Dear colleague,

The Coulomb energy of two Gaussian charge clouds, and of the multipoles built from them, reduces to one family of integrals, the Boys functions. I derive their properties for you twice, first by transforming the integral and then from a power series and a differential equation. After stating what each route assumes, I use the result to find the distance beyond which two model H₂O molecules placed head to tail interact as point dipoles to a given tolerance.

## The statement

Throughout, $n$ is a non-negative integer, $x$ is real unless I say otherwise, and a prime means $d/dx$. The Boys function is

$$F_n(x)=\int_0^1 t^{2n}e^{-xt^2}\,dt. \tag{1}$$

For $x\ge0$ the exponential lies between 0 and 1, so $0<F_n(x)\le F_n(0)=1/(2n+1)$. For $a>0$ the lower incomplete gamma function and the gamma function are

$$\gamma(a,x)=\int_0^x u^{a-1}e^{-u}\,du,\qquad \Gamma(a)=\lim_{x\to\infty}\gamma(a,x).$$

I write $(2n-1)!!=1\cdot3\cdots(2n-1)$, with $(-1)!!=1$.

There are five claims, all for $x>0$. The first three are a closed form, a recurrence and a derivative rule:

$$F_n(x)=\frac{\gamma(n+\frac12,x)}{2x^{n+1/2}}, \tag{2}$$

$$F_n=\frac{2xF_{n+1}+e^{-x}}{2n+1}, \tag{3}$$

$$F_n'=-F_{n+1}. \tag{4}$$

The fourth is the far-field limit. At fixed $n$ and for $x\to\infty$,

$$\frac{F_n}{A_n}\to1,\qquad A_n(x)=\frac{(2n-1)!!}{2^{n+1}}\sqrt{\frac{\pi}{x^{2n+1}}}. \tag{5}$$

The fifth concerns the recurrence when you run it upward in $n$:

$$F_{n+1}=\frac{(2n+1)F_n-e^{-x}}{2x}. \tag{6}$$

Let the absolute error $\delta_n$ be the value you hold for $F_n$ minus the true value. If $x$ and $e^{-x}$ carry no error and the step adds no rounding of its own, then

$$\delta_{n+1}=\frac{2n+1}{2x}\,\delta_n. \tag{7}$$

The absolute error therefore grows in a step with $n+\frac12>x$ and shrinks in a step with $n+\frac12<x$.

## First route: transforming the integral

**Closed form.** For $x>0$ the substitution $u=xt^2$ maps $0\le t\le1$ monotonically onto $0\le u\le x$. With $t^{2n}=(u/x)^n$ and $dt=du/(2\sqrt{xu})$, definition (1) becomes

$$F_n(x)=\frac{1}{2x^{n+1/2}}\int_0^x u^{n-1/2}e^{-u}\,du.$$

The integral is $\gamma(n+\frac12,x)$, which proves (2). For $n=0$ the integrand diverges as $u^{-1/2}$ at the lower end, and this singularity is integrable. In that case the substitution $v=t\sqrt x$ gives the equivalent form

$$F_0(x)=\frac12\sqrt{\frac\pi x}\,\operatorname{erf}\sqrt x,\qquad \operatorname{erf}z=\frac{2}{\sqrt\pi}\int_0^z e^{-v^2}dv.$$

**Recurrence.** The product rule gives

$$\frac{d}{dt}\left(t^{2n+1}e^{-xt^2}\right)=(2n+1)t^{2n}e^{-xt^2}-2x\,t^{2n+2}e^{-xt^2}.$$

Integrate both sides from 0 to 1. The bracket on the left equals $e^{-x}$ at the upper end and vanishes at the lower end, while the two terms on the right are Boys integrands. Hence $e^{-x}=(2n+1)F_n-2xF_{n+1}$, which is (3) when solved for $F_n$ and (6) when solved for $F_{n+1}$.

**Derivative.** The integrand of (1) and its derivative with respect to $x$ are continuous, and the interval is finite and fixed. Leibniz's rule then allows differentiation under the integral sign. This brings down a factor $-t^2$, which turns $t^{2n}$ into $-t^{2n+2}$ and proves (4).

**Far field.** Extend the integral to infinity and subtract what has been added:

$$F_n=\int_0^\infty t^{2n}e^{-xt^2}dt-T_n,\qquad T_n=\int_1^\infty t^{2n}e^{-xt^2}dt.$$

By the substitution $u=xt^2$ the first integral is $\Gamma(n+\frac12)/(2x^{n+1/2})$. To evaluate it, put $u=v^2$ in $\Gamma(\frac12)$, which becomes the integral of $e^{-v^2}$ over the whole real line. Its square is an integral over a plane, and in polar coordinates

$$\Gamma(\tfrac12)^2=2\pi\int_0^\infty e^{-r^2}r\,dr=\pi.$$

Integration by parts gives $\Gamma(a+1)=a\,\Gamma(a)$. Applying this $n$ times, I obtain

$$\Gamma(n+\tfrac12)=\frac{(2n-1)!!}{2^n}\sqrt\pi,$$

so the extended integral is $A_n$, and $F_n=A_n-T_n$.

To bound the tail, put $t^2=1+s$:

$$T_n=\frac{e^{-x}}{2}\int_0^\infty(1+s)^{n-1/2}e^{-xs}\,ds.$$

Let $m_n$ be the larger of 0 and $n-\frac12$. For $s>0$ we have $(1+s)^{n-1/2}<e^{m_ns}$. For $n\ge1$ this follows from $1+s<e^s$, and for $n=0$ it holds because the left side is below 1. Integrating the bound gives

$$0<A_n-F_n<\frac{e^{-x}}{2(x-m_n)}\qquad(x>m_n). \tag{8}$$

Since $A_n$ falls as a power of $x$ and this bound falls exponentially, $T_n/A_n$ tends to zero. That proves (5) and shows that $F_n$ approaches $A_n$ from below.

**Errors.** Insert $F_n+\delta_n$ in place of $F_n$ on the right of (6). The right side is linear in this argument, so it returns $F_{n+1}+(2n+1)\delta_n/(2x)$. Subtracting the true value leaves (7).

## Second route: a series and a differential equation

I start again from (1) and use no result of the first route.

**Series.** Expand the exponential in powers of $xt^2$. On $0\le t\le1$ the term of order $k$ is bounded in modulus by $|x|^k/k!$, and these bounds have a finite sum. By the Weierstrass test the series converges uniformly in $t$ and may be integrated term by term:

$$F_n(x)=\sum_{k=0}^\infty c_{n,k}\,x^k,\qquad c_{n,k}=\frac{(-1)^k}{k!\,(2n+2k+1)}. \tag{9}$$

Since $|c_{n,k}|\le1/k!$, the radius of convergence is infinite, and the series may be differentiated term by term at any $x$.

**Derivative.** The coefficient of $x^k$ in $F_n'$ is

$$(k+1)\,c_{n,k+1}=\frac{(-1)^{k+1}}{k!\,(2n+2k+3)}=-c_{n+1,k}.$$

Two power series with the same coefficients are equal, so (4) holds.

**Recurrence.** The operator $2x\,d/dx+(2n+1)$ multiplies $x^k$ by $2n+2k+1$. This cancels the second factor in the denominator of $c_{n,k}$ and leaves $(-1)^k/k!$, the coefficient of $x^k$ in $e^{-x}$. Thus $y=F_n$ solves

$$2x\,y'+(2n+1)\,y=e^{-x}. \tag{10}$$

Replacing $F_n'$ by $-F_{n+1}$ in this equation gives (3), and with it (6).

**Closed form.** For $x>0$, multiply (10) by $\frac12x^{n-1/2}$. The left side becomes a total derivative:

$$\left(x^{n+1/2}y\right)'=\tfrac12x^{n-1/2}e^{-x}.$$

The right side is the derivative of $\frac12\gamma(n+\frac12,x)$. Every solution on $x>0$ therefore has the form

$$y=\frac{\gamma(n+\frac12,x)}{2x^{n+1/2}}+\frac{C}{x^{n+1/2}} \tag{11}$$

with a constant $C$. To find the constant that belongs to $F_n$, multiply (11) by $x^{n+1/2}$ and let $x$ tend to zero. The left side vanishes because the series (9) is bounded near the origin, and $\gamma(n+\frac12,x)$ vanishes because its range of integration shrinks to a point. Hence $C=0$, which proves (2).

**Far field.** The differential equation also fixes the constant in (5). Consider

$$G(x)=xF_0(x)^2+\int_0^1\frac{e^{-x(1+t^2)}}{1+t^2}\,dt.$$

The derivative of the first term is $F_0\,(F_0+2xF_0')$, which equals $e^{-x}F_0$ by (10) with $n=0$. In the second term, differentiation under the integral sign cancels the denominator and gives $-e^{-x}F_0$. So $G'=0$, and $G$ keeps the value it has at the origin:

$$G(x)=G(0)=\int_0^1\frac{dt}{1+t^2}=\frac\pi4.$$

For $x>0$ the integral in $G$ lies between 0 and $\frac\pi4e^{-x}$, so that

$$\frac\pi4\left(1-e^{-x}\right)<xF_0^2<\frac\pi4. \tag{12}$$

As $F_0$ is positive, $\sqrt x\,F_0$ tends to $\sqrt\pi/2$.

For the higher orders define $w_n=x^{n+1/2}F_n$. Multiplying (6) by $x^{n+3/2}$ gives

$$w_{n+1}=(n+\tfrac12)\,w_n-\tfrac12x^{n+1/2}e^{-x}.$$

The last term vanishes as $x\to\infty$. If $w_n$ has a limit $L_n$, then $w_{n+1}$ has the limit $L_{n+1}=(n+\frac12)L_n$. Induction from $L_0=\sqrt\pi/2$ gives $L_n=(2n-1)!!\,\sqrt\pi/2^{n+1}$, which is (5).

**Errors.** Suppose that the value you hold at some point $x_0>0$ is $F_n(x_0)+\delta_n$. One member of the family (11) passes through this wrong value, namely

$$y=F_n+Cx^{-n-1/2},\qquad C=\delta_n\,x_0^{n+1/2}.$$

For any solution of (10),

$$-y'=\frac{(2n+1)y-e^{-x}}{2x},$$

and the right side is the upward step (6) applied to $y$. Taking the step with the wrong value is therefore the same as differentiating the wrong solution and changing the sign. By (4),

$$-y'=F_{n+1}+(n+\tfrac12)\,Cx^{-n-3/2}.$$

At $x_0$ the extra term is $(n+\frac12)\delta_n/x_0$, which proves (7). An error is thus an admixture of the homogeneous solution that is singular at the origin, and each upward step differentiates it once more.

**A series of positive terms.** Equation (10) also supplies a starting value at any order. Put $y=e^{-x}z$, so that $2xz'+(2n+1-2x)z=1$. The function $z=e^xF_n$ is a product of two everywhere convergent power series, so it is one too. Its coefficients $b_k$ satisfy $(2n+1)b_0=1$ and $(2n+2k+1)b_k=2b_{k-1}$ for $k\ge1$. Therefore

$$F_n(x)=e^{-x}\sum_{k=0}^\infty\frac{(2x)^k}{(2n+1)(2n+3)\cdots(2n+2k+1)}. \tag{13}$$

For $x>0$ all terms are positive, so the sum involves no cancellation.

## What each route assumes

**The first route** uses $x>0$ twice: to make $u=xt^2$ an increasing change of variable, and to make the integral up to infinity converge. The recurrence needs the boundary term at $t=0$ to vanish, which $2n+1>0$ ensures, and the derivative rule needs the continuity conditions of Leibniz's rule. The constant $\sqrt\pi$ comes from writing a product of two integrals as an integral over the plane, which is allowed because the integrand is positive. From these premises the route delivers the bound (8) at each order, under the further condition $x>m_n$.

**The second route** assumes uniform convergence for the termwise integration, and boundedness at the origin to select $F_n$ from the family (11). Both were established from (1). For the constant it needs Leibniz's rule on a finite interval, the value $\arctan1=\pi/4$, and the sign of $F_0$ to choose the square root. It takes no value of the gamma function as input; combined with (2), its limit yields $\Gamma(n+\frac12)=2L_n$ as a by-product. The estimates behind (9) involve the modulus of $x$ alone, so this route proves (3) and (4) for all complex $x$, including zero.

**Both routes** hold $n$ fixed while $x$ grows. To see what this condition does, define the fractions

$$P_n=\frac{F_n}{A_n}=\frac{\gamma(n+\frac12,x)}{\Gamma(n+\frac12)},\qquad Q_n=1-P_n,$$

which lie between 0 and 1. Definition (5) gives $A_{n+1}=(2n+1)A_n/(2x)$. Dividing (6) by this relation, I find

$$P_{n+1}=P_n-\frac{x^{n+1/2}e^{-x}}{\Gamma(n+\frac32)}. \tag{14}$$

At a given $x$, each order is therefore further from its far-field form, in relative terms, than the order before. Moreover $A_n$ grows without bound as $n\to\infty$, while $F_n\le1$, so $P_n$ tends to zero. The limit (5) is not uniform in $n$: you must choose $x$ large enough for the highest order you need.

**Both proofs of the error law** follow a single error through steps that add none. The factor in (7) equals $A_{n+1}/A_n$, so the factors of successive steps telescope. For the absolute error and for the relative error $\eta_n=\delta_n/F_n$, the result after $N$ steps is

$$\delta_N=\frac{A_N}{A_0}\,\delta_0=\frac{(2N-1)!!}{(2x)^N}\,\delta_0,\qquad \eta_N=\frac{P_0}{P_N}\,\eta_0. \tag{15}$$

By (14) the relative error grows in every upward step, even where the absolute error shrinks. A downward step with (3) multiplies the relative error by $P_{n+1}/P_n$, which is below 1. If further errors enter along the way, linearity makes their effects add, and an absolute error introduced at order $j$ reaches order $N$ multiplied by $A_N/A_j$.

## Two model water molecules

**From the Coulomb integral to $F_0$.** I use SI units and classical electrostatics in vacuum. Let $g_p(\mathbf r)=(p/\pi)^{3/2}e^{-pr^2}$ be a Gaussian cloud of unit integral. Take two such clouds with exponents $p$ and $q$, and let $\mathbf R$ point from the first centre to the second. Their mean inverse distance is

$$W(R)=\iint\frac{g_p(\mathbf r_1)\,g_q(\mathbf r_2-\mathbf R)}{|\mathbf r_2-\mathbf r_1|}\,d^3r_1\,d^3r_2.$$

Each Cartesian component of $\mathbf r=\mathbf r_2-\mathbf r_1$ is a difference of independent Gaussian variables, with variance $1/(2p)+1/(2q)$. Hence $\mathbf r$ is distributed as $g_\mu(\mathbf r-\mathbf R)$, with $\mu=pq/(p+q)$. Now write

$$\frac1r=\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2r^2}du$$

and average under the integral sign. Completing the square in each component gives

$$W=\frac{2}{\sqrt\pi}\int_0^\infty\left(\frac{\mu}{\mu+u^2}\right)^{3/2}\exp\left(-\frac{\mu u^2R^2}{\mu+u^2}\right)du.$$

Substitute $t^2=u^2/(\mu+u^2)$. The first factor becomes $(1-t^2)^{3/2}$, and $du=\sqrt\mu\,(1-t^2)^{-3/2}dt$. The powers of $1-t^2$ cancel and leave

$$W=2\sqrt{\frac\mu\pi}\,F_0(x)=\frac{P_0}{R},\qquad x=\mu R^2. \tag{16}$$

Large $x$ thus means a separation large compared with the size of the clouds, and there $W$ approaches the point-charge form $1/R$.

**Multipoles.** Build a multipole of rank $l$ from $l$ derivatives of a cloud with respect to its centre. By (4), a derivative with respect to the component $R_i$ turns $F_n(\mu R^2)$ into $-2\mu R_iF_{n+1}$. The energy of two multipoles of ranks $l_1$ and $l_2$ therefore contains Boys functions up to order $l_1+l_2$. The far-field forms obey the same rule, $A_n'=-A_{n+1}$. Replacing each $F_n$ by $A_n$ consequently replaces each derivative of $W$ by the same derivative of $1/R$, which gives the energy of point multipoles.

I model each of two H₂O molecules in a process gas as a rigid, neutral distribution $\rho=-\mathbf d\cdot\nabla g_p$ about its own centre. Integration by parts shows that its dipole moment is $\mathbf d$. The model has a dipole and a size, and no polarisation or exchange. Moving the second centre changes $\mathbf R$ in one sense and moving the first changes it in the other, so the energy is

$$U=-\frac{(\mathbf d_1\cdot\nabla_R)(\mathbf d_2\cdot\nabla_R)\,W}{4\pi\varepsilon_0}.$$

Two applications of (4) give

$$(\mathbf d_1\cdot\nabla_R)(\mathbf d_2\cdot\nabla_R)F_0=-2\mu F_1\,\mathbf d_1\cdot\mathbf d_2+4\mu^2F_2\,(\mathbf d_1\cdot\mathbf R)(\mathbf d_2\cdot\mathbf R).$$

Insert $F_1=P_1\sqrt\pi/(4x^{3/2})$ and $F_2=3P_2\sqrt\pi/(8x^{5/2})$, and let $\mathbf e=\mathbf R/R$. Then

$$U=\frac{P_1\,\mathbf d_1\cdot\mathbf d_2-3P_2\,(\mathbf d_1\cdot\mathbf e)(\mathbf d_2\cdot\mathbf e)}{4\pi\varepsilon_0R^3}. \tag{17}$$

This is the point-dipole energy with each of its two terms weighted by a normalised incomplete gamma function. By (8), both weights approach 1 faster than any inverse power of $R$.

For equal dipoles of size $d$ placed head to tail along $\mathbf e$, write $U=U_{\rm pt}(1-\Delta)$, with the point-dipole value $U_{\rm pt}=-2d^2/(4\pi\varepsilon_0R^3)$. Equations (17) and (14) give

$$\Delta=\frac{3Q_2-Q_1}{2}=Q_1+\frac{2}{\sqrt\pi}\,x^{3/2}e^{-x}. \tag{18}$$

Since $\Delta$ is positive, the energy of the clouds lies above that of the point dipoles. Its derivative is $\Delta'=2\sqrt{x/\pi}\,(\frac12-x)\,e^{-x}$, so it falls monotonically for $x>\frac12$.

**Numbers.** I take an assumed dipole moment of 2 D and an assumed exponent $p=q$ of 1 Å⁻² for both molecules, so that $\mu$ is 0.50 Å⁻². The values that follow belong to this model and are not properties of real water.

| $R$ (Å) | $x$ | $U_{\rm pt}$ (meV) | $U$ (meV) | $\Delta$ |
|---|---|---|---|---|
| 2 | 2 | −624 | −191 | 0.693 |
| 3 | 4.50 | −185 | −157 | 0.149 |
| 4 | 8 | −78.0 | −77.3 | 0.00970 |
| 6 | 18 | −23.1 | −23.1 | 1.39 × 10⁻⁶ |

If you allow a relative deviation $\Delta$ of 0.001, equation (18) reaches it at $x$ = 10.7, a separation of 4.62 Å. By monotonicity the point-dipole formula meets your tolerance at every larger separation. This distance is independent of $d$ and scales as $p^{-1/2}$.

To show how (18) fixes this distance, I plot $\Delta$ against $R$ on a logarithmic scale for $p=q$ = 1 Å⁻², together with the amounts $Q_1$ and $Q_2$ by which the two weights in (17) fall short of 1. All three fall ever more steeply, with $Q_2$ above $Q_1$ as (14) requires and $\Delta$ above both. The curve for $\Delta$ crosses the tolerance of 0.001 at 4.62 Å and stays below it from there on.

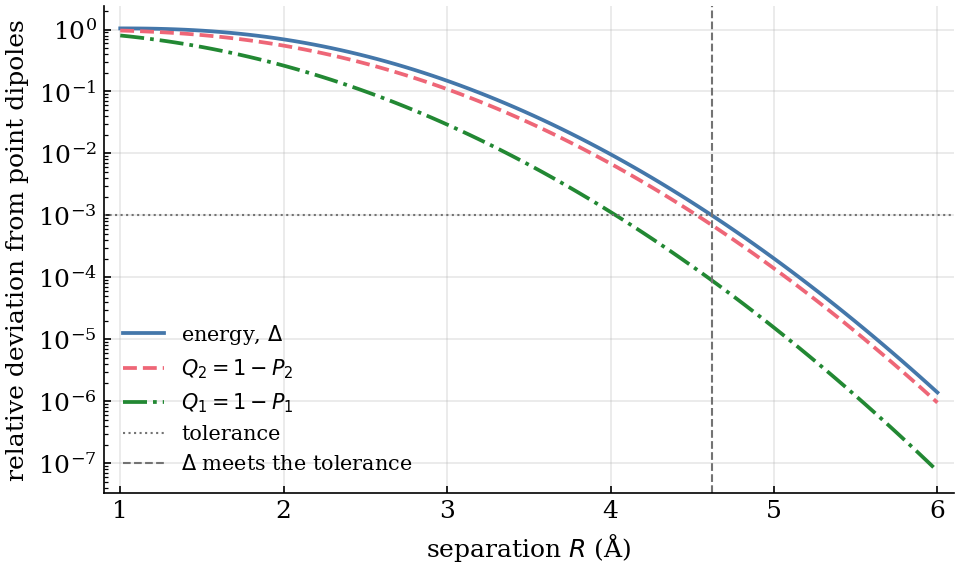

If you extend the model to multipoles of rank 4 on each molecule, you need orders up to $N=8$. For an upward recurrence started at $F_0$, equation (15) gives these amplifications:

| $R$ (Å) | $x$ | $\delta_8/\delta_0$ | $\eta_8/\eta_0$ |
|---|---|---|---|
| 1 | 0.500 | 2.03 × 10⁶ | 4.61 × 10⁷ |
| 3 | 4.50 | 0.0471 | 16.7 |
| 6 | 18 | 7.19 × 10⁻⁷ | 1.005 |

At the smallest separation the relative error grows by more than seven powers of ten. There you can start from (13) at the highest order and descend with (3), which reduces the inherited relative error at each step. At the largest separation the relative error grows by less than one per cent over all eight steps. Since $P_0/P_N$ tends to 1 with increasing $R$, the upward recurrence carries the relative error of $F_0$ unchanged to any fixed order in the far-field limit.

Yours,

A colleague in theory